Dear colleague,

Your STT-MRAM macro stores words of 72 bits, and its code can mend one wrong bit in each word. The macro is therefore lost when two faults meet in one word, and the number of pairs of faults grows as the square of the number of faults. For $F$ faults on $W$ words this leads to the yield

$$Y\approx \exp\!\left[-\frac{F(F-1)}{2W}\right]\quad (F\ll W^{2/3}),\qquad F_{1/2}\approx\sqrt{2W\ln 2},$$

where $F_{1/2}$ is the fault count at which half of the macros survive. Below I derive both statements, with bounds on the error, and then adapt them to faults that occupy distinct cells.

## Premises

1. The macro has $W$ words of $n$ cells each. We look at macros with a fixed number $F$ of single-cell faults, and $Y$ is the probability that such a macro is good.
2. Each fault falls on any of the $W$ words with probability $1/W$, independently of the other faults.
3. A word with no fault or one fault is read correctly. A word hit by two or more faults counts as lost, and one lost word makes the macro bad. There are no spare words and no errors other than the $F$ faults.

Under premise 3 a macro is good exactly when all $F$ faults lie in different words. This is the birthday problem, with words as days and faults as people.

## The yield as a product

Place the faults one after another. Suppose the first $k$ faults lie in $k$ different words. The next fault must avoid those $k$ words, and by premise 2 it does so with probability $1-k/W$, whatever the words are. Multiplying these conditional probabilities gives, for $1\le F\le W$,

$$Y(F,W)=\prod_{k=0}^{F-1}\left(1-\frac{k}{W}\right)=\frac{W!}{(W-F)!\,W^F}. \tag{1}$$

For $F>W$ some word must receive two faults, and $Y=0$. Each added fault multiplies $Y$ by a factor no larger than 1, so $Y$ never rises with $F$.

## What the exponent counts

There are $F(F-1)/2$ pairs of faults. The second member of a pair falls on the word of the first with probability $1/W$. By linearity of the mean, the mean number of pairs that share a word is

$$\mu=\frac{F(F-1)}{2W}. \tag{2}$$

The probability that at least one pair shares a word cannot exceed the sum of the probabilities for the single pairs, so $Y\ge 1-\mu$. This gives you a safe lower limit without any exponential. To obtain the exponential itself we need the logarithm of (1).

## Bounds on the logarithm

For $0\le x<1$ the logarithm has the series

$$-\ln(1-x)=x+\frac{x^2}{2}+\frac{x^3}{3}+\dots$$

All terms are non-negative, so stopping after the second gives a lower bound. For an upper bound, replace each denominator from the second term onward by 2 and sum the geometric series:

$$x+\frac{x^2}{2}\;\le\;-\ln(1-x)\;\le\; x+\frac{x^2}{2(1-x)}. \tag{3}$$

Now set $x=k/W$ and add over $k=0,\dots,F-1$. The sums needed are

$$\sum_{k=0}^{F-1}k=\frac{F(F-1)}{2},\qquad \sum_{k=0}^{F-1}k^2=\frac{F(F-1)(2F-1)}{6}.$$

The first, divided by $W$, is $\mu$. The second, divided by $2W^2$, is

$$\delta=\frac{F(F-1)(2F-1)}{12W^2}. \tag{4}$$

In the upper bound every denominator satisfies $1-k/W\ge 1-(F-1)/W$. Hence

$$\mu+\delta\;\le\;-\ln Y\;\le\;\mu+\delta',\qquad \delta'=\frac{\delta}{1-(F-1)/W}. \tag{5}$$

Exponentiation turns this into a statement about the ratio of the true yield to the approximate one:

$$e^{-\delta'}\;\le\;\frac{Y}{e^{-\mu}}\;\le\;e^{-\delta}. \tag{6}$$

The approximation $e^{-\mu}$ thus never lies below the true $Y$, and its excess, as a fraction of $e^{-\mu}$, is at most $1-e^{-\delta'}\le\delta'$.

## Where the condition on F comes from

For $F\ge1$ we have $F(F-1)(2F-1)=2F^3-3F^2+F\le 2F^3$, so

$$\delta\le\frac{F^3}{6W^2}=\frac16\left(\frac{F}{W^{2/3}}\right)^3 .$$

If $F/W^{2/3}\to0$ as $W$ grows, then $\delta\to0$. Also $F/W\le F/W^{2/3}\to0$, so $\delta'\to0$ as well. By (6) the ratio $Y/e^{-\mu}$ then tends to 1, which proves

$$Y\approx \exp\!\left[-\frac{F(F-1)}{2W}\right]\qquad (F\ll W^{2/3}). \tag{7}$$

The power $2/3$ cannot be raised. Put $F=cW^{2/3}$ with a fixed $c>0$. Then $\delta$ and $\delta'$ both tend to $c^3/6$, and the ratio tends to $e^{-c^3/6}$ instead of 1. The condition concerns this relative error. In the same limit $\mu$ grows as $c^2W^{1/3}/2$, so $Y$ and $e^{-\mu}$ both tend to zero, and their difference does too.

## The half-yield count

Write

$$s=\sqrt{2W\ln2}. \tag{8}$$

Let $W$ grow while $F/s$ tends to a fixed number $\rho>0$. Then $F$ grows as $W^{1/2}$, which is small against $W^{2/3}$, so (7) applies. The exponent becomes

$$\mu=\frac{F(F-1)}{2W}\;\to\;\rho^2\,\frac{s^2}{2W}=\rho^2\ln 2,$$

and therefore

$$Y\to 2^{-\rho^2}. \tag{9}$$

This limit lies above one half for $\rho<1$ and below it for $\rho>1$. Since $Y$ never rises with $F$, the count at which it crosses one half satisfies $F_{1/2}/s\to1$. That is the square-root law.

The step from (7) to the square-root law is illustrated by plotting the yield $e^{-\mu}$ against $F$ for macros of 262144, 1048576 and 4194304 words. Each fourfold increase in $W$ moves the crossing of one half to about twice as many faults.

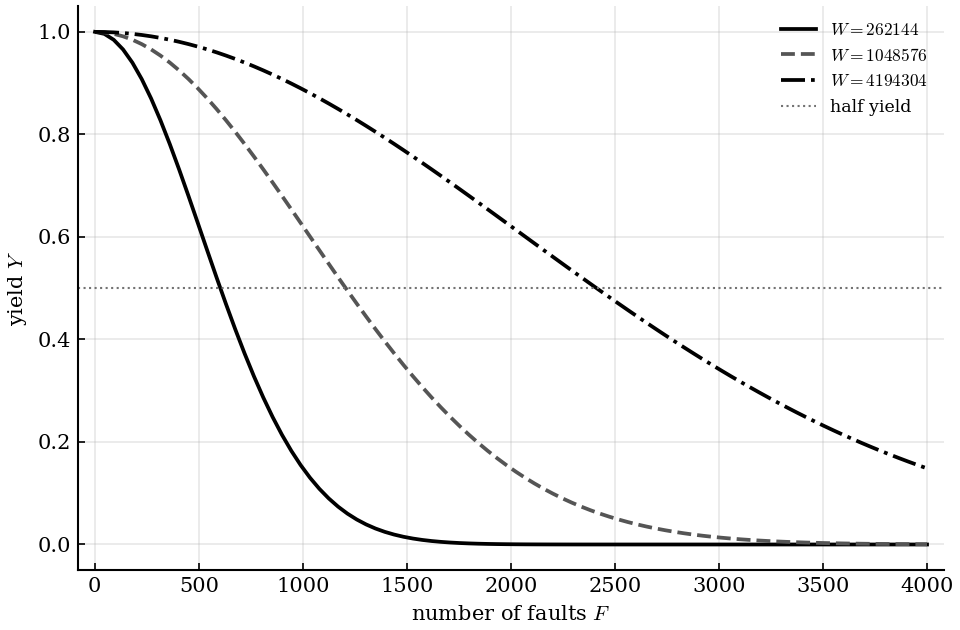

The same steps serve any target yield $Y_0$ between 0 and 1: replace $\ln2$ by $\ln(1/Y_0)$ and obtain $F\approx\sqrt{2W\ln(1/Y_0)}$.

You count whole faults, so the offset from $s$ is worth having too. Put $F=s+c$ with $c$ bounded. From (2) and (4), with $s^2=2W\ln2$,

$$\mu=\ln2+\frac{s}{W}\left(c-\frac12\right)+O\!\left(\frac1W\right),\qquad
\delta=\frac{s^3}{6W^2}+O\!\left(\frac1W\right)=\frac{s}{W}\,\frac{\ln2}{3}+O\!\left(\frac1W\right).$$

By (5), what remains of $-\ln Y$ after $\mu+\delta$ lies between zero and $\delta'-\delta=\delta'(F-1)/W$. This is of order $F^4/W^3$, hence of order $1/W$. Adding the parts,

$$-\ln Y-\ln 2=\frac{s}{W}\left(c-\frac12+\frac{\ln2}{3}\right)+O\!\left(\frac1W\right).$$

The left side changes sign where the bracket vanishes, up to a shift in $c$ of order $(1/W)/(s/W)=1/s$. Hence

$$F_{1/2}=\sqrt{2W\ln2}+\frac12-\frac{\ln2}{3}+O\!\left(W^{-1/2}\right). \tag{10}$$

The offset tends to 0.269 of a fault. It does not grow with the macro.

## Faults in distinct cells

Premise 2 lets two faults fall on the same cell, and premise 3 then counts the word as lost. If your test list contains $F$ different faulty cells, with every set of $F$ cells equally likely, such double hits are excluded. The yield $Y_{\rm cell}$ for this case follows from (1) by conditioning.

Throw $F$ faults independently and uniformly on the $nW$ cells. Every word has $n$ cells, so the word addresses obey premise 2. Let $A$ be the event that all words are different and $D$ the event that all cells are different. Event $A$ implies $D$, and so

$$P(A)=P(D)\,P(A\,|\,D).$$

Here $P(A)=Y(F,W)$. The same counting with cells in place of words gives $P(D)=Y(F,nW)$. Given $D$, all sets of $F$ cells are equally likely, so $P(A\,|\,D)=Y_{\rm cell}$. Therefore

$$Y_{\rm cell}=\frac{Y(F,W)}{Y(F,nW)}. \tag{11}$$

For $n=1$ this gives $Y_{\rm cell}=1$, as it must: a word with one cell cannot hold two faulty cells.

Apply (5) to the numerator and to the denominator. The leading parts of the two logarithms are $\mu$ and $\mu/n$. Both remainders lie between 0 and $\delta'$, so their difference is at most $\delta'$ in magnitude. Under the same condition $F\ll W^{2/3}$,

$$Y_{\rm cell}\approx\exp\!\left[-\left(1-\frac1n\right)\frac{F(F-1)}{2W}\right]. \tag{12}$$

The factor $1-1/n$ has a direct meaning. Once one faulty cell is fixed, its word offers $n-1$ other cells to the second fault instead of $n$.

For fixed $n\ge2$ the argument that led to (9) now gives the half-yield count

$$F_{1/2}^{\rm cell}\approx\sqrt{\frac{n}{n-1}\,2W\ln2}=\sqrt{\frac{2N\ln2}{n-1}},\qquad N=nW, \tag{13}$$

where $N$ is the total number of cells.

Two design rules follow from (13). At fixed word length, doubling the number of words raises the tolerable fault count by $\sqrt2$ and lowers the tolerable fraction of faulty cells by $\sqrt2$. At a fixed number of cells, the tolerable fault count falls with word length as $(n-1)^{-1/2}$.

## Your macro in numbers

Take a model macro with $W=$ 1048576 words of $n=$ 72 cells, check bits included, and let the test find $F=$ 600 faults. The mean number of pairs sharing a word is, by (2), $\mu=$ 0.171. The bound in (6) limits the relative excess of $e^{-\mu}$ to $\delta'=$ 3.27 × 10⁻⁵.

| Quantity | Independent word addresses | Distinct faulty cells |
|---|---|---|
| Yield from the exponential, (7) or (12) | 0.84251 | 0.84451 |
| Yield from the product, (1) or (11) | 0.84248 | 0.84449 |
| Half-yield count from the square root, (8) or (13) | 1205.7 | 1214.1 |
| Largest whole count with yield of at least one half | 1205 | 1214 |

The second row takes $-\ln Y=\mu+\delta$ for each product. By (5) the resulting error in the logarithm of the yield is at most $\delta'-\delta=$ 1.9 × 10⁻⁸ in magnitude. The last row follows from the bounds (5), applied to (1) and to both yields in (11): at the count shown the yield is above one half, and with one more fault it is below. For distinct cells the half-yield count corresponds to a fraction 1.61 × 10⁻⁵ of all cells being faulty. With the 600 faults found, this model macro is on the safe side of the half-yield limit in both descriptions.